# Why halving the current quadruples the nucleation time

**Problem.** Electrons push atoms away from a blocked end of a long, confined metal line. A void nucleates when the tension there reaches $\sigma_c$. The curves come from a stress-diffusion model with copper-like values, an initially stress-free line and a fixed temperature. Find how the nucleation time $t_n$ depends on current density $j$, and account for the exponent.

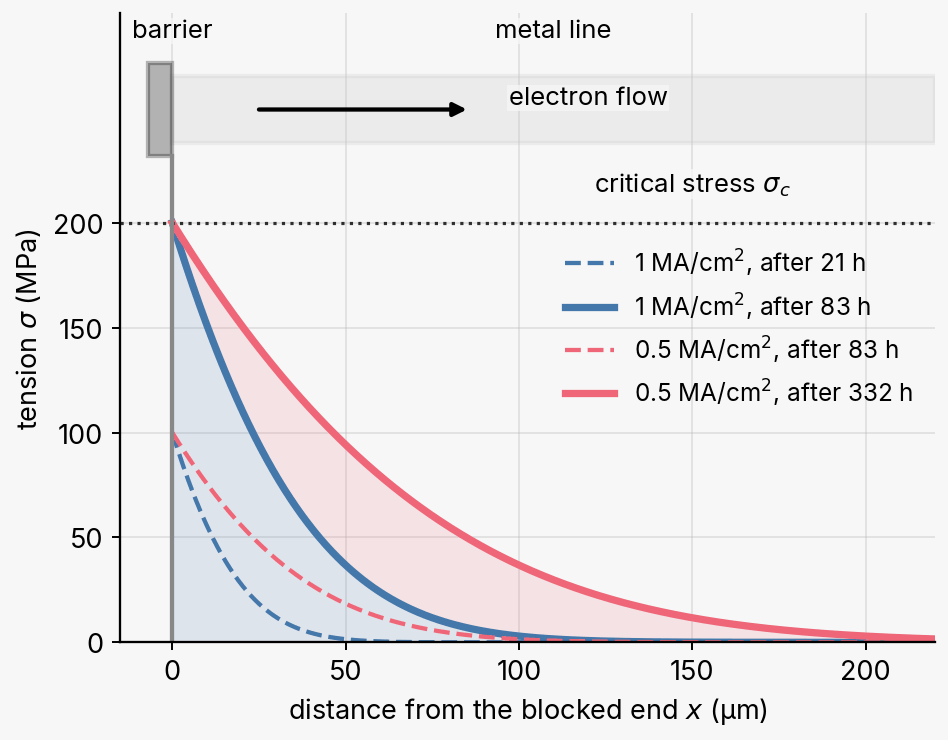

## Solution

**1. Time.** Follow blue from dashed to solid at the barrier. Four times the time gives twice the tension, so $\sigma(0)\propto\sqrt t$.

**2. Current.** Compare the two curves at 83 h. Halving $j$ halves the tension at every $x$. Together,

$$\sigma(0)\propto j\sqrt t\quad\Rightarrow\quad t_n\propto j^{-2}.$$

**3. Missing atoms.** Local tension is proportional to the local atom deficit, so the area under a curve counts the atoms lost. Measure the widths of the two solid curves at 100 MPa, then at 50 MPa. Their ratio, the same at both heights, is also the ratio of total areas. The pink region alone therefore matches the blue one.

**4. Exponent.** At half the current, atoms drift away half as fast, yet twice as many must leave:

$$\frac{t_n(j/2)}{t_n(j)}=\frac{2}{1/2}=4.$$

One power of $j$ sets the rate of loss; the other sets the loss required.